## Appendix: Limits and scaling of the maximal height of a closed domain wall

### Scaling

A domain wall encircles a Pt/Co/Pt nanotube of radius $R$. Model it as an unpinned elastic line of length $L=2\pi R$ and tension $\Gamma=\sigma d$, with wall energy $\sigma$ per area and Co thickness $d$. Its periodic axial displacement $h(u)$ has zero spatial mean and maximum $h_m$. For small slopes, the equilibrium weight at temperature $T$ is

$$\exp\left[-\frac1{2\ell}\int_0^L\left(\frac{dh}{du}\right)^2du\right],\qquad \ell=\frac{k_BT}{\Gamma}.$$

Dimensional analysis leaves the ratio $\ell/L$ free; using $\tau=u/L$ and measuring heights in units of $\sqrt{\ell L}$ removes it. Hence $x=h_m/\sqrt{\ell L}$ has a parameter-free density $F(x)$, and $h_m$ scales as $(TR/\sigma d)^{1/2}$.

By Vervaat's theorem the rescaled $h_m-h$, read from the maximum, is a Brownian excursion; zero mean makes its area $x$. The Feynman–Kac formula gives

$$\int_0^\infty F(x)e^{-sx}dx=s\sqrt{2\pi}\sum_{k\ge1}e^{-2^{-1/3}\alpha_ks^{2/3}},\tag{1}$$

where $\mathrm{Ai}(-\alpha_k)=0$ and $\alpha_1=$ 2.338. Dividing by $s$ and inverting termwise yields the cumulative distribution in modified Bessel functions:

$$\Phi(x)=\frac{\sqrt{6/\pi}}{x}\sum_{k\ge1}z_ke^{-z_k}\left[K_{1/3}(z_k)+K_{2/3}(z_k)\right],\qquad z_k=\frac{\alpha_k^3}{27x^2}.\tag{2}$$

### Small heights

As $x\to0$ the first term dominates, and $K_\nu(z)\simeq\sqrt{\pi/2z}\,e^{-z}[1+(4\nu^2-1)/8z]$ gives

$$\Phi\simeq\frac{2\alpha_1^{3/2}}{3x^2}e^{-2\alpha_1^3/27x^2}\left(1+\frac{3x^2}{8\alpha_1^3}\right).\tag{3}$$

### Large heights

Consider $\langle e^{tx}\rangle$ for large $t$. Completing the square adds the parabola $t\tau(1-\tau)/2$ to a Brownian bridge with ends at height $\epsilon\to0$, so $\langle e^{tx}\rangle=e^{t^2/24}P/2\epsilon^2$. Here $P$ and $2\epsilon^2$ are the probabilities of staying positive with and without the parabola.

Divided by $1-\tau$, the path is a Brownian motion in the time $\theta=\tau/(1-\tau)$, with drift $v=t/2-t\theta+\dots$. Iterating the backward equation $Q_\theta+vQ_y+Q_{yy}/2=0$ once from constant drift gives the survival probability from height $y$:

$$Q\simeq1-e^{-2vy}\left[1+ty(1+vy)/v^2\right].$$

Each end thus contributes $Q\simeq\epsilon t(1-4/t^2)$. The bridge covariance $\tau(1-\tau')$, $\tau<\tau'$, acts as a unit covariance between the two end drifts, so $P\simeq Q^2[1+(\partial_v\ln Q)^2]\simeq Q^2(1+4/t^2)$. Therefore $\langle e^{tx}\rangle\simeq(t^2/2-2)e^{t^2/24}$. Matching Gaussian integrals gives $F\simeq72\sqrt{6/\pi}\,(x^2-1/9)e^{-6x^2}$, and

$$1-\Phi\simeq6\sqrt{6/\pi}\;x\,e^{-6x^2}\left(1-\frac1{36x^2}\right).\tag{4}$$

The exponents in (3) and (4) cross at $x_c=\alpha_1^{3/4}/3=$ 0.630. There these forms deviate from (2) by 0.15% and 1.7%, respectively.

The plot below shows $\Phi(x)$ from the full series (2) as points and from the limiting forms (3) and (4) as lines, with no free parameter. Form (3) follows the points below $x_c$ and form (4) above it, while each departs from them far on the other side. Joined at $x_c$, the two forms describe the whole distribution.

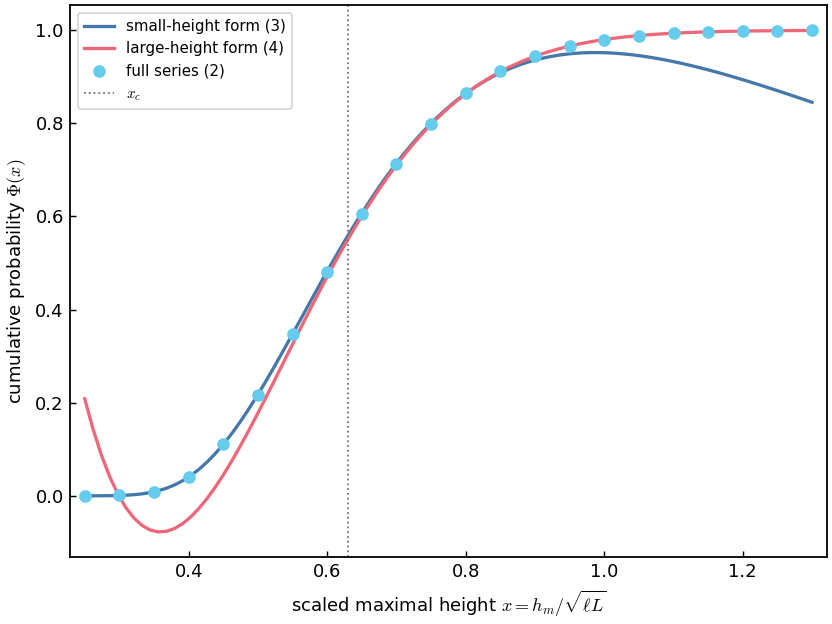

### Short and long walls

Resolve the wall into $N=L/a$ segments of length $a$. The height difference $S_k$ across $k$ segments is Gaussian with variance $\ell ak(1-k/N)$. Kac's formula for exchangeable increments, $\langle h_m\rangle=\sum_k\langle\max(S_k,0)\rangle/k$, and the generalized Euler–Maclaurin expansion give

$$\langle h_m\rangle=\sqrt{\frac{\ell a}{2\pi}}\sum_{k=1}^{N-1}\sqrt{\frac1k-\frac1N}\simeq\sqrt{\frac{\pi\ell L}{8}}\left[1+\frac{2\zeta(1/2)}{\pi\sqrt N}\right],\tag{5}$$

with $\zeta(1/2)=$ −1.46 (Riemann's function). The mean runs from $\sqrt{\ell a/4\pi}$ at $N=2$ to the continuum value $\sqrt{\pi\ell L/8}$. The leading correction falls to one tenth at $N\approx$ 86. Since the mean-square slope is $(\ell/a)(1-1/N)$, the premises of (1) require $\ell\ll a\ll L$.

### Numbers

Assume a model wall with $\sigma=$ 10 mJ/m², $d=$ 0.5 nm and $a=$ 10.5 nm, the last fixing the segment counts below. At 300 K, $\Gamma=$ 5 pN, $\ell=$ 0.828 nm and $\ell/a=$ 0.079.

| $R$ (nm) | $N$ | Continuum $\langle h_m\rangle$ (nm) | Sum in (5) (nm) | Probability of $h_m>$ 20 nm, from (2) |
|---|---|---|---|---|
| 50 | 30 | 10.1 | 8.39 | 0.0010 |
| 100 | 60 | 14.3 | 12.6 | 0.069 |
| 300 | 180 | 24.8 | 23.0 | 0.77 |

In this model the leading segment correction is below one tenth for radii above 144 nm.